# Pinned ferroelectric walls: which dimension is $d$?

**Setup.** Model of a 180° wall in an epitaxial Pb(Zr,Ti)O$_3$ film of thickness $t$ = 20 nm.

- The displacement $u$ has one component, lies in the film plane and is uniform through the thickness.
- Elasticity is short-range and slopes are small. With an isotropic wall energy $\sigma$ = 0.05 J/m² (assumed), the stiffness is $c=\sigma t$.
- The driving force density $f$ is proportional to the field.
- The pinning force density has zero mean, variance strength $\Delta$ and range $r_f$ in $u$. It is uncorrelated along the manifold.
- Disorder is random-bond; the equilibrium roughness exponent of a line is then $\zeta=2/3$.
- Motion is activated: $v=v_0e^{-U/k_BT}$, with $v_0$ independent of field.

Scaling relations ($\sim$) are used with prefactor 1. For internal dimension $d<4$, the results derived below are

$$L_c\sim\left(\frac{c^2r_f^2}{\Delta}\right)^{1/(4-d)},\qquad U\propto f^{-\mu},\qquad \mu=\frac{d-2+2\zeta}{2-\zeta}.$$

**Question.** At one field $U$ = 12 $k_BT$ (assumed). By what factor does $v$ fall when the field is halved?

## Wrong attempt

1. The wall moves in the film plane, which is two-dimensional, so $d=2$.
2. Then $L_c\sim(c^2r_f^2/\Delta)^{1/2}$.
3. With $\zeta=2/3$, $\mu=1$.
4. Halving the field doubles $U$, so $v$ falls by a factor of 1.63 × 10⁵. **(Wrong.)**

## Symptom

For this wall $c$ is in N, $\Delta$ in N²/m and $r_f$ in m. Hence $c^2r_f^2/\Delta$ is in m³, and step 2 gives a "length" in m$^{3/2}$.

## Faulty line

Step 1. $d$ counts the coordinates on which $u$ depends. Here $u=u(x)$, so $d=1$. The film plane has dimension $d+1=2$: that is the embedding dimension.

## Mended derivation

**Larkin length.** Averaged over $L^d$, the random force density is $\sqrt{\Delta/L^d}$. A displacement $r_f$ over $L$ costs the elastic force density $cr_f/L^2$. Equating them gives $L_c$ above, and the force density there is

$$f_c\sim\frac{c\,r_f}{L_c^2}.$$

**Creep.** Let $\ell=L/L_c>1$ and $u\sim r_f\ell^\zeta$. Take barriers to scale as the elastic energy $cu^2L^{d-2}$. With $E_0=cr_f^2L_c^{d-2}=f_cr_fL_c^d$ and $\theta=d-2+2\zeta>0$,

$$E(\ell)=E_0\left[\ell^{\theta}-\frac{f}{f_c}\,\ell^{d+\zeta}\right].$$

For $\zeta<2$ the maximum lies at $\ell^{2-\zeta}=\dfrac{\theta}{d+\zeta}\dfrac{f_c}{f}$. For $f\ll f_c$ its height is

$$U=U_c\left(\frac{f_c}{f}\right)^{\mu},\qquad U_c=E_0\,\frac{2-\zeta}{d+\zeta}\left(\frac{\theta}{d+\zeta}\right)^{\mu},\qquad \mu=\frac{\theta}{2-\zeta}.$$

For $d=1$, $\zeta=2/3$: $\theta=1/3$ and $\mu=1/4$, so

$$v=v_0\exp\left[-\frac{U_c}{k_BT}\left(\frac{f_c}{f}\right)^{1/4}\right].$$

**Numbers.** Assume $r_f$ = 1 nm and $\Delta$ = 10⁻¹⁴ N²/m. Then $L_c$ = 46.4 nm and $f_c$ = 0.464 mN/m. At 300 K, $U_c$ = 2.78 $k_BT$. The stated barrier corresponds to $f/f_c$ = 0.00289, consistent with $f\ll f_c$.

## Size of the error

Halving the field multiplies $U$ by $2^{1/4}$, not 2. The velocity falls by a factor of 9.68, not 1.63 × 10⁵. In this model the slip overstates the drop by a factor of 1.68 × 10⁴.

The two velocity curves separate as the field is lowered, and the wrong one, for $d=2$, falls far more steeply than the one for $d=1$. Each shows $v$ relative to its value at the initial field, with $\zeta=2/3$ and an initial barrier of 12 $k_BT$ held fixed. The vertical line marks the halved field, where the gap between the curves is the overstatement just found.

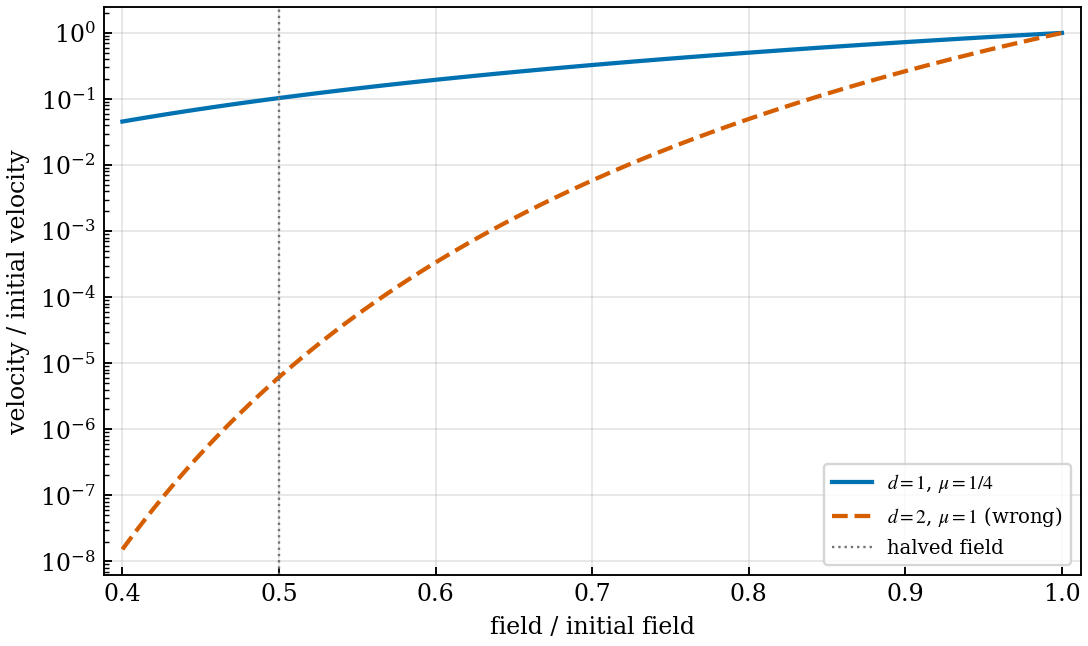

